SOLUTION KEY: COAGULATION OF NEUTRALIZED SILICON AGGLOMERATES

Question
Neutralized silicon agglomerates coagulate in a closed, isothermal plasma afterglow. Collisions are binary, every contact sticks, and no forces act at a distance. Sources, losses, breakup and restructuring are absent. Let v be the solid volume of an agglomerate, s the mean of v, and R = a·v^(1/Df) the collision radius, with a constant and an assumed Df = 1.8.

At t = 0 an agglomerate of volume s₀ has an assumed R₀ = 1000 nm. The assumed gas mean free path is λ = 70 nm. The initial relative growth rate is k = (ds/dt)/s = 0.01 s⁻¹. Find s/s₀ at t = 1000 s.

WRONG ATTEMPT (no credit for the result)
W1. The agglomerates collide ballistically, so K ∝ (u^(1/Df) + v^(1/Df))²·(1/u + 1/v)^(1/2).
W2. The degree of K is h = 2/Df − 1/2 = 0.611.
W3. Self-similar growth obeys ds/dt = k·s₀·(s/s₀)^h.
W4. Hence s/s₀ = [1 + (1 − h)kt]^(1/(1−h)) = 59.2. WRONG.

Symptom
W1 requires λ/R ≫ 1. The data give λ/R₀ = 0.0700, and the attempt's own final size gives λ/R = 0.00725. The answer contradicts its premise from start to finish.

Faulty line
W1 is faulty. W2 inherits the wrong degree, while the growth law in W3 is sound for the correct h.

Mended derivation
1. Let φ be the conserved solid volume per gas volume. The self-similar distribution is n(v,t) = (φ/s²)·ψ(v/s), where ψ has unit area and unit mean. The number density is then N = φ/s.

2. Each collision removes one agglomerate: dN/dt = −½∬K(u,v)n(u)n(v) du dv. For K of degree h, the double integral equals φ²·J·s^(h−2), where J = ∬K(x,y)ψ(x)ψ(y) dx dy is taken as finite. Since dN/dt = −(φ/s²)ds/dt,
ds/dt = ½φJ·s^h.

3. For h < 1, integration gives s/s₀ = [1 + (1 − h)kt]^(1/(1−h)). At long times s ∝ t^(1/(1−h)).

4. Free-molecular regime, R ≪ λ: h = 2/Df − 1/2, so
s ∝ t^[1/(3/2 − 2/Df)], for Df > 4/3.
Compact spheres, Df = 3, give t^(6/5). This law holds while the growing agglomerates still satisfy R ≪ λ.

5. Continuum regime, R ≫ λ: take this to hold for all sizes that contribute to J, with agglomerate motion diffusive on the scale R. Stokes drag with hydrodynamic radius proportional to R gives a diffusion coefficient D ∝ 1/R. The kernel K = 4π(D_u + D_v)(R_u + R_v) becomes
K ∝ (u^(1/Df) + v^(1/Df))·(u^(−1/Df) + v^(−1/Df)).
Its degree is h = 0 for every Df.

6. The present data belong to step 5. Therefore
s/s₀ = 1 + kt = 11. CORRECT.

Size of the error
With the same initial growth rate, the wrong attempt overstates the mean volume by a factor of 5.38. It overstates the collision radius at mean volume by a factor of 2.55. Its long-time exponent is 2.57 instead of 1. These figures belong to the model with the assumed parameters.

The plot below shows s/s₀ against t for the correct growth law and the wrong attempt, with k = 0.01 s⁻¹ and Df = 1.8 held fixed. The curves nearly coincide while kt ≪ 1, then separate as the wrong attempt turns to its steeper power law. The gap is already wide at the marked time t = 1000 s and keeps growing afterwards.

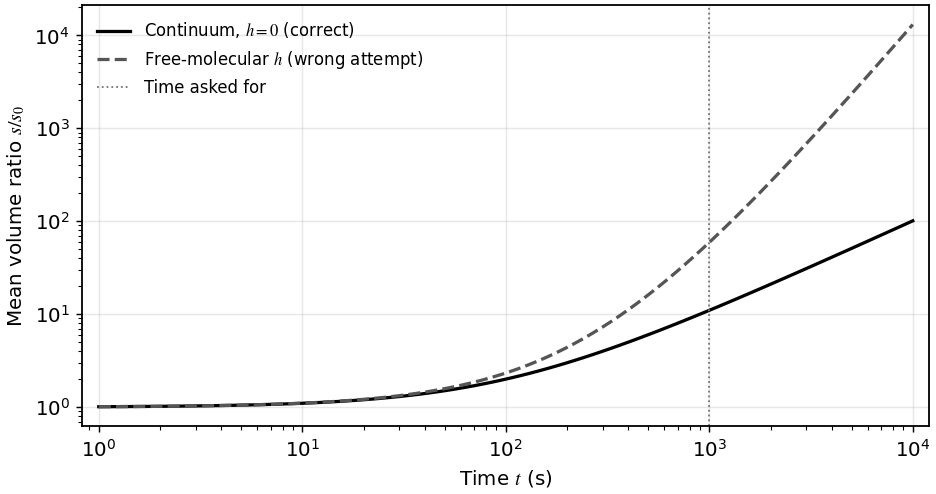

